Open-short de-embedding recovers the impedance matrix Z_dev of a transistor from three admittance matrices taken at the probes: Y_meas of the structure that contains the transistor, and Y_open and Y_short of two dummy structures without it. The identity is

Z_dev = (Y_meas − Y_open)⁻¹ − (Y_short − Y_open)⁻¹.   (1)

1. On the symbols

All networks are linear and time-invariant; for the transistor this means small signals about a fixed bias point. Signals vary as exp(jωt), with j² = −1 and ω = 2πf > 0, so a capacitance C has admittance jωC and an inductance L has impedance jωL. Each equation refers to one frequency. Port 1 is the gate side and port 2 the drain side.

At the probes, the column V = (V₁, V₂) holds the pad voltages measured from probe ground, and I = (I₁, I₂) the currents flowing into the pads. At the inner terminals, where the transistor sits, U = (U₁, U₂) holds the gate–source and drain–source voltages, and J = (J₁, J₂) the currents flowing into gate and drain. The admittance matrix of a structure is defined by I = YV. Matrices are 2×2 and written row by row, E is the unit matrix, and the exponent −1 means the matrix inverse.

2. On the premises

P1. The pad admittances lie directly at the probes: y₁ from pad 1 to ground, y₂ from pad 2 to ground, and y₃ between the pads.

P2. Three leads, each with an impedance of positive real part, lie behind the pads: z₁ from pad 1 to the gate, z₂ from pad 2 to the drain, and z₃ from the source to ground. No other path reaches the inner terminals.

P3. The transistor has three terminals and obeys U = Z_dev J.

P4. The dummies have the same pads and leads as the transistor structure. In the open, the inner terminals are unconnected. In the short, they are joined to one another with zero impedance, and their common node reaches ground through z₃.

P5. The structure with the transistor has an admittance matrix Y_meas.

3. Why the pads add as an admittance

The current entering pad 1 divides among y₁, y₃ and the gate lead. By P2 the lead delivers its whole current to the gate, so this share is J₁. Kirchhoff's current law at the two pads gives

I₁ = y₁V₁ + y₃(V₁ − V₂) + J₁,
I₂ = y₂V₂ + y₃(V₂ − V₁) + J₂.

In matrix form,

I = Y_p V + J,   Y_p = [[y₁ + y₃, −y₃], [−y₃, y₂ + y₃]].   (2)

The pad current Y_p V is fixed by the probe voltages, whatever is connected further in.

4. Why the leads add as an impedance

By P3 and charge conservation, the current leaving the source is J₁ + J₂. The source therefore sits at the potential z₃(J₁ + J₂) above ground. Kirchhoff's voltage law from each pad to ground gives

V₁ = z₁J₁ + U₁ + z₃(J₁ + J₂),
V₂ = z₂J₂ + U₂ + z₃(J₁ + J₂).

In matrix form,

V = Z_s J + U,   Z_s = [[z₁ + z₃, z₃], [z₃, z₂ + z₃]].   (3)

The shared source lead supplies the off-diagonal entries, so it couples the two ports.

5. Why the inverses exist

With † for the conjugate transpose, (3) gives

J†Z_s J = z₁|J₁|² + z₂|J₂|² + z₃|J₁ + J₂|².

By P2 the real part is positive for every J ≠ 0. Hence Z_s J cannot vanish for such a J, and Z_s is invertible.

Suppose next that (Z_s + Z_dev)J = 0 for some J ≠ 0. Then P3, (3) and (2) allow a state with V = 0 and I = J ≠ 0. This contradicts I = Y_meas V, so P5 makes Z_s + Z_dev invertible.

6. What each structure measures

With the transistor in place, P3 and (3) give V = (Z_s + Z_dev)J. Solving for J and inserting it in (2) yields

Y_meas = Y_p + (Z_s + Z_dev)⁻¹.   (4)

In the open J = 0, so the leads carry no current and (2) gives

Y_open = Y_p.   (5)

In the short U = 0, so (3) gives J = Z_s⁻¹V, and (2) gives

Y_short = Y_p + Z_s⁻¹.   (6)

7. Why the open is subtracted twice

The matrix Y_p stands in both (4) and (6), so it has to be removed from both. Define

A = Y_meas − Y_open,   B = Y_short − Y_open.   (7)

Equations (4) to (6) give A = (Z_s + Z_dev)⁻¹ and B = Z_s⁻¹. Both are invertible, and

A⁻¹ − B⁻¹ = (Z_s + Z_dev) − Z_s = Z_dev.

This proves (1) at every frequency at which P1 to P5 hold. No expansion in the size of the parasitic elements was made. No symmetry of Z_dev was used either, so the identity covers a non-reciprocal device such as a transistor with transconductance.

Inverting the uncorrected short would give Y_short⁻¹ = (E + Z_s Y_p)⁻¹Z_s, which by (6) differs from Z_s whenever Y_p ≠ 0.

8. If the device has no impedance matrix

A lone capacitor between gate and drain has the admittance matrix jωC[[1, −1], [−1, 1]]. Its determinant is zero, so it has no Z_dev. To include such cases, replace the relation in P3 by J = Y_L U, for any load Y_L with E + Z_s Y_L invertible. Then (3) reads V = (E + Z_s Y_L)U, and (2) gives the admittance at the probes,

Y_probe = Y_p + Y_L(E + Z_s Y_L)⁻¹.   (8)

Subtract (8) from (6), writing Z_s⁻¹ as (Z_s⁻¹ + Y_L)(E + Z_s Y_L)⁻¹. The difference is Z_s⁻¹(E + Z_s Y_L)⁻¹, and its inverse is

(Y_short − Y_probe)⁻¹ = Z_s + Z_s Y_L Z_s.   (9)

Now form from the three measured matrices the estimate

Y_est = B[(Y_short − Y_meas)⁻¹ − B⁻¹]B.   (10)

Let the load be the device admittance Y_dev. By (9) and B⁻¹ = Z_s, the bracket is Z_s Y_dev Z_s. Hence Y_est = Y_dev, whether or not Y_dev is invertible.

Equation (10) is the admittance form of (1). Since Y_short − Y_meas = B − A, the bracket equals (B − A)⁻¹AB⁻¹, so Y_est = B(B − A)⁻¹A. This is the inverse of A⁻¹(B − A)B⁻¹ = A⁻¹ − B⁻¹ for any data with A, B and B − A invertible.

9. Which capacitance counts as the device

Relax P2 by placing an admittance matrix Y_i directly across the inner terminals of all three structures, to represent capacitance between the gate, source and drain wiring. The short is unchanged, because U = 0 there. The open now has the load Y_i, and the transistor structure has the load Y_i + Y_dev. Let both loads meet the condition of comment 8.

Applying (9) to each, the bracket in (10) becomes

Z_s(Y_i + Y_dev)Z_s − Z_s Y_i Z_s = Z_s Y_dev Z_s.

The outer factors follow from B⁻¹ = Z_s(E + Y_i Z_s) = (E + Z_s Y_i)Z_s, which gives BZ_s = (E + Y_i Z_s)⁻¹ and Z_s B = (E + Z_s Y_i)⁻¹. Therefore

Y_est = (E + Y_i Z_s)⁻¹ Y_dev (E + Z_s Y_i)⁻¹.   (11)

The inner admittance drops out as an added term and survives in two factors, which tend to E as Z_s tends to zero. The layout of the open thus sets the boundary of the device. A gate-to-contact capacitance that is kept in the open belongs to Y_i, while one that is removed with the transistor belongs to Y_dev.

The two dummy measurements at one frequency cannot by themselves reveal Y_i. Any pair of matrices with invertible B satisfies (5) and (6) with Y_open in the role of Y_p and B⁻¹ in the role of Z_s.

10. If the dummies do not match

Return to Y_i = 0 and relax P4. Suppose first that the short obeys U = Z_r J, with a residual impedance matrix Z_r and with Z_s + Z_r invertible. The argument for (4) gives B⁻¹ = Z_s + Z_r, so the right side of (1) returns Z_dev − Z_r.

Suppose instead that the short is ideal, but the transistor structure has pads Y_p + Δ while the dummies keep Y_p. Put K = Z_s + Z_s Y_dev Z_s. By (9), Y_short − Y_meas = K⁻¹ − Δ. For invertible E − KΔ, its inverse is

(E − KΔ)⁻¹K = K + KΔ(E − KΔ)⁻¹K.

Insert this in (10), using BK = E + Y_dev Z_s and KB = E + Z_s Y_dev:

Y_est − Y_dev = (E + Y_dev Z_s)Δ(E − KΔ)⁻¹(E + Z_s Y_dev).   (12)

As Z_s tends to zero, the right side tends to Δ. In that limit the whole pad difference is attributed to the transistor.

11. A nanosheet transistor in numbers

Take a model nanosheet transistor with gate capacitance C_gg = C_gs + C_gd = 5 fF at f = 20 GHz. Assume a gate–drain capacitance C_gd = 1.5 fF, which leaves a gate–source capacitance C_gs = 3.5 fF. Assume also a transconductance g_m = 6 mS and an output conductance g_ds = 0.2 mS. The model currents are

J₁ = jωC_gs U₁ + jωC_gd(U₁ − U₂),
J₂ = g_m U₁ + g_ds U₂ + jωC_gd(U₂ − U₁),

so that

Y_dev = [[jωC_gg, −jωC_gd], [g_m − jωC_gd, g_ds + jωC_gd]].   (13)

For the pads assume y₁ = y₂ = jωC_p and y₃ = jωC_x, with C_p = 25 fF and C_x = 1 fF. For the gate and drain leads assume z₁ = z₂ = R_a + jωL_a, with R_a = 20 Ω and L_a = 0.1 nH. For the source lead assume z₃ = R_b + jωL_b, with R_b = 2 Ω and L_b = 0.01 nH. All results below belong to this model.

Equations (4) to (6) generate the three probe matrices, and (7) and (1) then give the following entries, written as (real part, imaginary part) in Ω.

Entry 11: A⁻¹ (160.9, -154.5); B⁻¹ (22.0, 13.8); Z_dev (138.9, -168.3)

Entry 12: A⁻¹ (151.3, -8.6); B⁻¹ (2.0, 1.3); Z_dev (149.3, -9.9)

Entry 21: A⁻¹ (465.0, 4745.4); B⁻¹ (2.0, 1.3); Z_dev (463.0, 4744.1)

Entry 22: A⁻¹ (519.8, -19.0); B⁻¹ (22.0, 13.8); Z_dev (497.8, -32.8)

Following (13), read apparent parameters from any admittance matrix Y as C_gg = Im Y₁₁/ω, C_gd = −Im Y₁₂/ω and g_m = Re Y₂₁. The three stages give:

From Y_meas: C_gg = 31.186 fF, C_gd = 2.511 fF, g_m = 5.963 mS.

From A: C_gg = 5.186 fF, C_gd = 1.511 fF, g_m = 5.963 mS.

From (A⁻¹ − B⁻¹)⁻¹: C_gg = 5.000 fF, C_gd = 1.500 fF, g_m = 6.000 mS.

The last line returns the model's parameters. Subtracting the open alone leaves C_gg too large by 0.186 fF. To trace this excess, expand (8) to first order in Z_s, which gives A ≈ Y_dev − Y_dev Z_s Y_dev. With Y₁₁, Y₁₂ and Y₂₁ now the entries of (13),

(Y_dev Z_s Y_dev)₁₁ = z₁Y₁₁² + z₂Y₁₂Y₂₁ + z₃(Y₁₁ + Y₁₂)(Y₁₁ + Y₂₁).

Taking the imaginary part and dividing by −ω gives the first-order excess

δC_gg = g_m(R_a C_gd − R_b C_gs) + ω²[L_a(C_gg² + C_gd²) + L_b C_gs²].   (14)

The resistive term is 0.138 fF and the inductive term is 0.0450 fF, together 0.183 fF. The resistive term contains no ω, so lowering the frequency does not remove it.

Compared with open-short de-embedding, which returns C_gg = 5 fF at every frequency, subtracting the open alone gives too large a value across the plotted range, with all capacitances, conductances, resistances and inductances of the model held fixed. At low frequency the exact excess, read from A, levels off close to the resistive term of 0.138 fF. It grows with frequency as the inductive term of (14) predicts, although the first-order estimate falls somewhat short at the upper end.

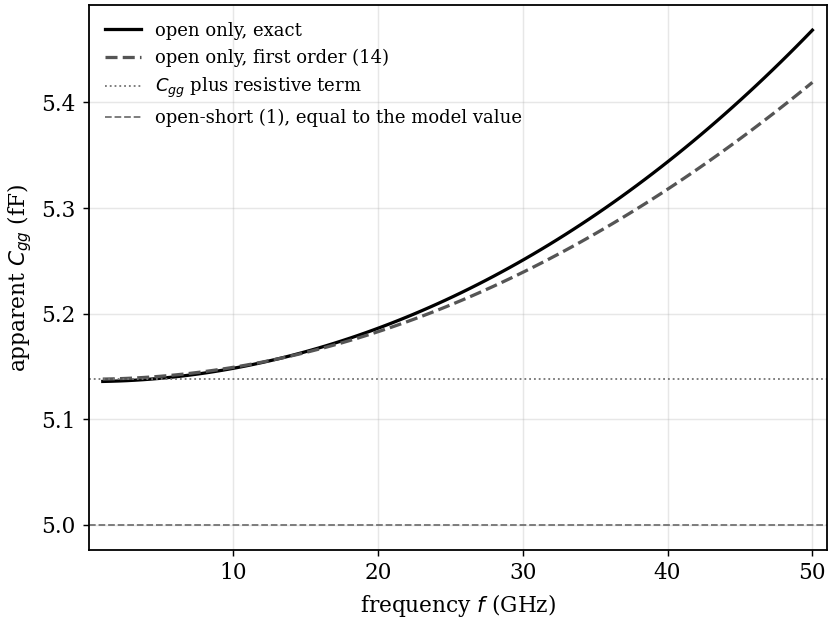

An assumed inner capacitance of 2 fF from gate to source, and the same from drain to source, present in all three structures, changes the recovered C_gg to 5.009 fF by (11). If instead the gate pad of the transistor structure exceeds that of the dummies by an assumed 0.25 fF, equation (12) gives 5.249 fF. A mismatch of 1.0 % in the pad capacitance then becomes an error of 5.0 % in the gate capacitance.